# Stiff-spring approximation in steered dynamics

## 1. Conventions and statement

A classical system with phase point $\Gamma$ and Hamiltonian $H_0(\Gamma)$ is held at temperature $T$. Write $\theta=k_BT$ and $\beta=1/\theta$; the letter $k$ without subscript is a spring constant. The measure $d\Gamma$ is dimensionless, and the partition function of $H_0$ is finite.

The reaction coordinate $\xi(\Gamma)$ is a function of the positions and has the dimension of length. Its free-energy profile $G$, the potential of mean force, is defined by

$$w(x)\equiv e^{-\beta G(x)}=\ell\int d\Gamma\,\delta\big(\xi(\Gamma)-x\big)\,e^{-\beta H_0}.\tag{1}$$

The fixed length $\ell$ sets the zero of $G$. Since the partition function is finite, $w$ is integrable.

Steering adds a harmonic spring centred at $\lambda$, which exerts the force $f$ along $\xi$:

$$H_\lambda=H_0+\frac k2(\xi-\lambda)^2,\qquad f=\frac{\partial H_\lambda}{\partial\lambda}=k(\lambda-\xi).\tag{2}$$

The free energy $F$ of system plus spring is defined by

$$u(\lambda)\equiv e^{-\beta F(\lambda)}=\frac{\ell}{\sqrt{2\pi}\,\sigma}\int d\Gamma\,e^{-\beta H_\lambda},\qquad \sigma^2=\frac{\theta}{k}.\tag{3}$$

The prefactor shifts $F$ by a term that depends on $k$ but not on $\lambda$. It cancels from differences at fixed $k$.

**What pulling delivers.** Start from the canonical distribution of $H_{\lambda_0}$ and move the centre along a prescribed path to $\lambda$. Let the dynamics be Hamiltonian, or Markovian with the canonical distribution of $H_\lambda$ stationary at each fixed $\lambda$. The work is $W=\int f\,\dot\lambda\,dt$, and Jarzynski's equality gives

$$F(\lambda)-F(\lambda_0)=-\theta\ln\overline{e^{-\beta W}},\tag{4}$$

where the bar averages over trajectories. Pulling thus yields $F$, while the property of the system without the spring is $G$.

**Link between the two.** Insert $1=\int dx\,\delta(\xi-x)$ in (3) and use (1):

$$u(\lambda)=\int_{-\infty}^{\infty}\frac{dx}{\sqrt{2\pi}\,\sigma}\,e^{-(x-\lambda)^2/2\sigma^2}\,w(x).\tag{5}$$

The Boltzmann factor of $F$ is that of $G$ convolved with a normalised Gaussian of width $\sigma$.

**Result to be derived.**

$$\boxed{G(\lambda)=\hat G(\lambda)+O(k^{-2}),\qquad \hat G\equiv F+\frac{F'^2}{2k}-\frac{\theta F''}{2k}}\tag{6}$$

Primes are derivatives with respect to the argument at fixed $k$. The symbol $O(k^{-2})$ stands for a term bounded in magnitude by a constant times $k^{-2}$ as $k\to\infty$, with $\lambda$, $T$ and the function $G$ fixed. A constant added to $F$ adds the same constant to $\hat G$, so the differences (4) suffice to find differences of $\hat G$.

## 2. Route A: Laplace expansion of the convolution

Method: expand (5) about the peak of the Gaussian, obtain $F$ in terms of $G$, then revert the expansion.

**Premise A.** The function $w$ and its first four derivatives are continuous and bounded on the real line, and $w(\lambda)>0$. Write $M_n=\sup_x|w^{(n)}(x)|$.

**Step 1: rescale.** Put $x=\lambda+\sigma z$. Then

$$u(\lambda)=\int_{-\infty}^{\infty}dz\,\varphi(z)\,w(\lambda+\sigma z),\qquad \varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.\tag{7}$$

The weight $\varphi$ no longer depends on $k$. Its odd moments vanish, and its second and fourth moments are 1 and 3.

**Step 2: expand and integrate.** Taylor's theorem gives

$$w(\lambda+\sigma z)=w+\sigma z\,w'+\frac{\sigma^2z^2}{2}w''+\frac{\sigma^3z^3}{6}w'''+r(z),$$

with the derivatives taken at $\lambda$ and $|r(z)|\le M_4\sigma^4z^4/24$. Integrate against $\varphi$. The odd terms drop out, and with them the half-integer powers of $1/k$:

$$u=w+\frac{\sigma^2}{2}w''+R,\qquad |R|\le\frac{M_4\sigma^4}{8}=\frac{M_4\theta^2}{8k^2}.\tag{8}$$

**Step 3: pass to free energies.** Differentiating $w=e^{-\beta G}$ twice gives

$$\frac{w'}{w}=-\beta G',\qquad \frac{w''}{w}=\beta^2G'^2-\beta G''.$$

Divide (8) by $w$ and use $\sigma^2=1/(\beta k)$:

$$\frac uw=1+\eta,\qquad \eta=\frac{\beta G'^2-G''}{2k}+\frac Rw.\tag{9}$$

Hence $F=G-\theta\ln(1+\eta)$. Since $\eta=O(1/k)$, we have $|\eta|\le\tfrac12$ for large enough $k$, and then $|\ln(1+\eta)-\eta|\le\eta^2$. Therefore

$$F=G-\frac{G'^2}{2k}+\frac{\theta G''}{2k}+O(k^{-2}).\tag{10}$$

This is the forward expansion. Its correction terms contain the unknown $G$ and must be rewritten in terms of $F$.

**Step 4: control the derivatives.** A bound on a remainder does not bound its derivative, so return to (7). Premise A allows differentiation under the integral:

$$u^{(n)}(\lambda)=\int dz\,\varphi(z)\,w^{(n)}(\lambda+\sigma z),\qquad n\le4.\tag{11}$$

Expand $w^{(n)}$ to first order, with a second-order remainder. The linear term integrates to zero, which leaves

$$|u^{(n)}-w^{(n)}|\le\frac{M_{n+2}\,\sigma^2}{2},\qquad n=0,1,2.$$

The derivatives of $F$ are

$$F'=-\theta\,\frac{u'}{u},\qquad F''=-\theta\left(\frac{u''}{u}-\frac{u'^2}{u^2}\right),$$

and those of $G$ are the same expressions in $w$. These expressions are smooth where the denominator is positive. With $w(\lambda)>0$ it follows that

$$F'=G'+O(k^{-1}),\qquad F''=G''+O(k^{-1}).$$

**Step 5: revert.** The correction terms in (10) already carry a factor $1/k$. Replacing $G'$ by $F'$ and $G''$ by $F''$ in them changes the equation by $O(k^{-2})$. Solving for $G$,

$$G=F+\frac{F'^2}{2k}-\frac{\theta F''}{2k}+O(k^{-2}),$$

which is (6).

## 3. Route B: force fluctuations and a flow in the compliance

Method: treat the compliance $s=1/k$ as a thermodynamic parameter. Find $\partial F/\partial s$ from fluctuation identities, then integrate between the rigid spring, $s=0$, and the actual one. No integrand is expanded. Write $F(\lambda,s)$ where the dependence on $s$ matters.

**Premise B1.** The function $w$ is continuous and positive at the point $\lambda$.

**Premise B2.** At that point $F'$, $F''$, $F'''$ and $F''''$ stay bounded on some interval $0<s\le s_0$.

**Step 1: response to the centre.** Let $\langle\cdot\rangle$ be the canonical average with $H_\lambda$, and $Z=\int d\Gamma\,e^{-\beta H_\lambda}$. For a parameter $p$, either $\lambda$ or $k$, and a polynomial $X$ in $\xi$,

$$\partial_p(-\theta\ln Z)=\langle\partial_pH_\lambda\rangle,\qquad \partial_p\langle X\rangle=\langle\partial_pX\rangle-\beta\,\mathrm{Cov}(X,\partial_pH_\lambda).\tag{12}$$

Differentiation under the integral is allowed at every $k>0$, because a polynomial times the Gaussian spring factor is bounded and $e^{-\beta H_0}$ is integrable. For the same reason $F$ is smooth in $\lambda$ and $s$ for $s>0$.

Take $p=\lambda$, and then $X=f$, for which $\partial_\lambda f=k$:

$$F'=\langle f\rangle,\qquad F''=k-\beta\big(\langle f^2\rangle-\langle f\rangle^2\big).\tag{13}$$

Solve for the mean square force:

$$\langle f^2\rangle=k\theta+F'^2-\theta F''.$$

**Step 2: response to the stiffness.** Take $p=k$, for which $\partial_kH_\lambda=f^2/(2k^2)$. The prefactor in (3) is proportional to $k^{1/2}$ and contributes $-\theta/(2k)$:

$$\frac{\partial F}{\partial k}=\frac{\langle f^2\rangle}{2k^2}-\frac{\theta}{2k}=\frac{\langle f^2\rangle-k\theta}{2k^2}.\tag{14}$$

**Step 3: eliminate the average.** Both responses contain the same moment $\langle f^2\rangle$. Insert it from step 1 and use $\partial_s=-k^2\partial_k$:

$$\frac{\partial F}{\partial s}=\frac12\big(\theta F''-F'^2\big).\tag{15}$$

This flow equation holds at every $s>0$ and uses neither B1 nor B2. Comparison with the definition in (6) shows that

$$\hat G=F-s\,\partial_sF.$$

So $\hat G$ is the tangent to $F$, regarded as a function of compliance, continued to $s=0$.

**Step 4: the rigid limit.** Split the integral (5) at $|x-\lambda|=d$. The outer part is at most

$$\frac{e^{-d^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\int w\,dx,$$

which tends to zero with $\sigma$. The inner part is a Gaussian mass that tends to 1, multiplied by a value between the lower and upper bounds of $w$ on the interval. Let $\sigma\to0$ and then $d\to0$. By B1, $u(\lambda)\to w(\lambda)>0$, so

$$\lim_{s\to0}F(\lambda,s)=G(\lambda).$$

**Step 5: curvature of the flow.** Differentiate (15) once and twice with respect to $\lambda$:

$$\partial_sF'=\tfrac12\theta F'''-F'F'',\qquad \partial_sF''=\tfrac12\theta F''''-F''^2-F'F'''.$$

Differentiating (15) with respect to $s$ gives $\partial_s^2F=\tfrac12\theta\,\partial_sF''-F'\,\partial_sF'$. Substitute the two expressions:

$$\partial_s^2F=Q[F]\equiv F'^2F''-\theta F'F'''-\tfrac12\theta F''^2+\tfrac14\theta^2F''''.\tag{16}$$

By B2, both $\partial_sF$ and $Q[F]$ are bounded on $0<s\le s_0$.

**Step 6: integrate.** For $0<\epsilon<s\le s_0$, integration by parts gives

$$\int_\epsilon^s\tau\,\partial_\tau^2F\,d\tau=\Big[\tau\,\partial_\tau F-F\Big]_{\tau=\epsilon}^{\tau=s}.$$

At the upper limit the bracket equals $-\hat G$. At the lower limit it tends to $-G$ as $\epsilon\to0$, by step 4 and the bound on $\partial_\tau F$. Hence

$$G=F+\frac{F'^2}{2k}-\frac{\theta F''}{2k}+\int_0^{1/k}\tau\,Q[F(\lambda,\tau)]\,d\tau.\tag{17}$$

The last term obeys

$$|G-\hat G|\le\frac{1}{2k^2}\sup_{0<\tau\le1/k}\big|Q[F(\lambda,\tau)]\big|,\tag{18}$$

which proves (6) a second time.

**Corollary.** The spring energy is $U=f^2/(2k)$. The mean square force of step 1 turns (6) into

$$\hat G=F+\langle U\rangle-\frac{\theta}{2}.\tag{19}$$

The whole correction is the excess of the equilibrium spring energy over its equipartition value.

## 4. What each route assumes

**Shared premises.**

- Classical canonical statistics at one temperature, with a finite partition function.
- A harmonic spring that acts through the single coordinate $\xi$, with the same $k$ at every $\lambda$.
- The normalisation (3). Without its prefactor, (6) holds up to a term independent of $\lambda$.
- $F$ is the equilibrium free energy. The conditions on the dynamics enter through (4) and through neither derivation, so the pulling speed does not appear in (6).

Both routes take $F$ as known. If it carries a small error $\delta F=\varepsilon\cos q\lambda$, then (6) gives, to first order in $\varepsilon$,

$$\delta\hat G=\varepsilon\left[\Big(1+\frac{\sigma^2q^2}{2}\Big)\cos q\lambda-\frac{qF'}{k}\sin q\lambda\right].$$

The amplitude of the error grows by a factor of at least $1+\sigma^2q^2/2$. This error is separate from the remainder in (6).

**Where the routes differ.**

| | Route A | Route B |
|---|---|---|
| Regularity required of | $w$, the unknown | $F$, plus continuity and positivity of $w$ |
| Required where | on the whole line | at one $\lambda$, for all compliances up to $s_0$ |
| Harmonic form enters through | the Gaussian moments | $\partial_kH_\lambda=f^2/(2k^2)$ |
| Small quantity | $\eta$ in (9) | $s$ |
| First obtained | $F$ in terms of $G$ | $G$ in terms of $F$ |
| Remainder | bounded through $M_2$, $M_3$, $M_4$ and $w(\lambda)$ | the integral in (17) |

**Premise A implies B1 and B2.** B1 is part of A. Dominated convergence in (11) gives $u^{(n)}\to w^{(n)}$ for $n\le4$ as $s\to0$. The first four derivatives of $F$ therefore tend to those of $G$ and stay bounded, which is B2. Moreover $Q[F]\to Q[G]$, so under premise A equation (17) fixes the leading error:

$$G-\hat G=\frac{Q[G]}{2k^2}+o(k^{-2}).\tag{20}$$

**Small $\eta$ belongs to the method of route A.** Take $G=\kappa x^2/2$ with $\kappa>0$, and put $\rho=\kappa/k$. Completing the square in (5) gives

$$F=\frac{\kappa\lambda^2}{2(1+\rho)}+\frac\theta2\ln(1+\rho).$$

Insert this in the definition of $\hat G$:

$$G-\hat G=\frac{\kappa\lambda^2}{2}\,\frac{\rho^2}{(1+\rho)^2}-\frac\theta2\left[\ln(1+\rho)-\frac{\rho}{1+\rho}\right].\tag{21}$$

The leading term is $\rho^2(\kappa\lambda^2/2-\theta/4)$, in agreement with (20). Now let $\theta\to0$ at fixed $k$ and $\lambda\ne0$. Then $1+\eta=e^{\beta(G-F)}$ diverges, and the expansion of the logarithm in route A is lost. The error (21) stays finite and of order $\rho^2$. Route B covers this case, since $Q[F]$ stays bounded as $\theta\to0$.

**Continuity of $w$ is not enough.** Take the cusp $G=g|x|$ with $g>0$, at $\lambda=0$. B1 holds there and A does not. With $t=\beta g\sigma$, equation (7) gives

$$u(0)=e^{t^2/2}\,\mathrm{erfc}\big(t/\sqrt2\big),\qquad F(0)=\theta t\sqrt{2/\pi}+O(t^2).$$

The flow equation still holds, and $s\,\partial_s=\tfrac12t\,\partial_t$. The correction thus removes half of the leading term:

$$\hat G(0)-G(0)=g\sqrt{\frac{\theta}{2\pi k}}+O(k^{-1}).$$

The error falls as $k^{-1/2}$. By (18), B2 must fail at the cusp, and that premise cannot be dropped.

## 5. Quartic double well for a vacancy jump

Model a vacancy jump in aluminium by one coordinate: the displacement of the jumping atom along the jump direction, measured from the midpoint between the two sites at $\pm a$. Take

$$G(x)=E_b\left(\frac{x^2}{a^2}-1\right)^2,\tag{22}$$

with an assumed barrier $E_b$ = 0.6 eV and an assumed half jump length $a$ = 1.4 Å. All numbers below belong to this model. The temperature is 600 K, so $\theta$ = 51.7 meV.

Each derivative of $w$ is a polynomial times $e^{-\beta G}$ and is bounded. Premise A holds, and both routes apply. The derivatives needed are

$$G'=\frac{4E_b\,x(x^2-a^2)}{a^4},\qquad G''=\frac{4E_b(3x^2-a^2)}{a^4},\qquad G''''=\frac{24E_b}{a^4}.$$

**Distortion by the spring.** Apply (10) at three points, to first order in $1/k$.

- At the top, $\lambda=0$, the slope vanishes and $F-G=-2\theta E_b/(ka^2)$.
- At the inflection, $\lambda=a/\sqrt3$, the curvature vanishes and $F-G=-32E_b^2/(27ka^2)$, independent of temperature.
- At the minimum, $\lambda=a$, the slope vanishes and $F-G=4\theta E_b/(ka^2)$.

For $k$ = 20 eV/Å$^2$ the Gaussian width is $\sigma$ = 0.0508 Å. The table gives $F$ by quadrature of (7), with $F'$ and $F''$ from the force moments (13). Entries in the last four columns are in meV.

| $\lambda$ | $G$ | $F-G$ | $F'^2/(2k)$ | $-\theta F''/(2k)$ | $\hat G-G$ |
|---|---|---|---|---|---|
| $0$ | $E_b$ | -1.630 | 0 | 1.678 | 0.049 |
| $a/\sqrt3$ | $4E_b/9$ | -10.733 | 10.697 | -0.135 | -0.171 |
| $a$ | $0$ | 2.987 | 0.001 | -2.822 | 0.166 |

The last column is the sum of the three before it. At each of the three points the correction reduces the error by more than a factor of ten.

**Barrier.** Define $\Delta F=F(0)-F(a)$ and $\Delta\hat G=\hat G(0)-\hat G(a)$, both taken between the stationary points of $G$. The shifts listed above give

$$E_b-\Delta F=\frac{6\theta E_b}{ka^2}+O(k^{-2}).\tag{23}$$

At both points $G'=0$, so $Q[G]=-\tfrac12\theta G''^2+\tfrac14\theta^2G''''$. The fourth derivative is constant and cancels from the difference. With $G''(0)=-4E_b/a^2$ and $G''(a)=8E_b/a^2$, equation (20) gives

$$E_b-\Delta\hat G=\frac{12\,\theta E_b^2}{k^2a^4}+o(k^{-2}).\tag{24}$$

The next table compares these leading terms with quadrature, using (19) for $\hat G$. Energies are in meV.

| $k$ (eV/Å$^2$) | $E_b-\Delta F$ | leading term of (23) | $E_b-\Delta\hat G$ | leading term of (24) |
|---|---|---|---|---|
| 10 | 9.02 | 9.50 | 0.374 | 0.581 |
| 20 | 4.62 | 4.75 | 0.118 | 0.145 |
| 40 | 2.34 | 2.37 | 0.0328 | 0.0363 |
| 80 | 1.18 | 1.19 | 0.00863 | 0.00908 |

Both estimates lie below $E_b$ at each stiffness listed. From the softest to the stiffest spring, the ratio of the computed deficit to its leading term rises from 0.950 to 0.993 for $\Delta F$, and from 0.643 to 0.950 for $\Delta\hat G$. By (23) and (24), doubling a large $k$ halves the error of the uncorrected barrier and divides that of the corrected barrier by four.

The deficits $E_b-\Delta F$ and $E_b-\Delta\hat G$ from quadrature (points) are compared below with the leading terms of (23) and (24) (lines) as functions of $k$, for $E_b$ = 0.6 eV, $a$ = 1.4 Å and $T$ = 600 K. On logarithmic axes the lines have slopes $-1$ and $-2$, and the points approach them from below as the spring stiffens. The correction reduces the deficit by a factor of 24 at $k$ = 10 eV/Å$^2$ and of 137 at $k$ = 80 eV/Å$^2$.

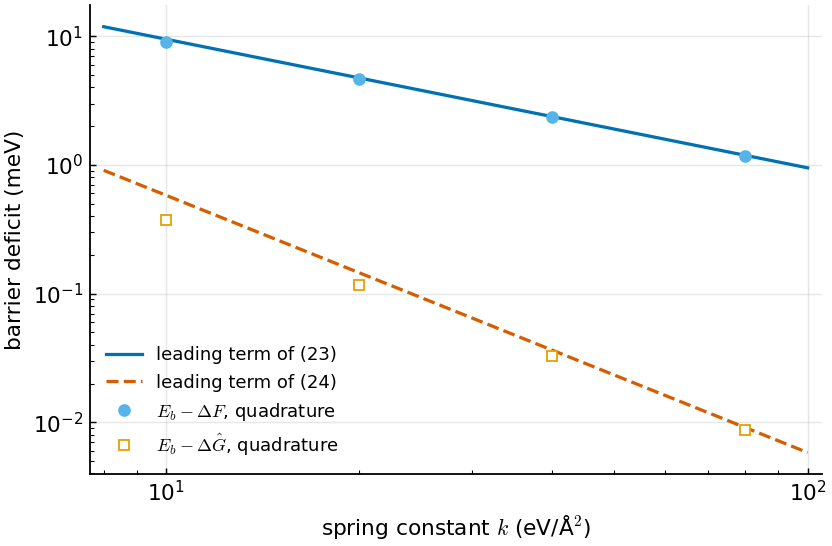

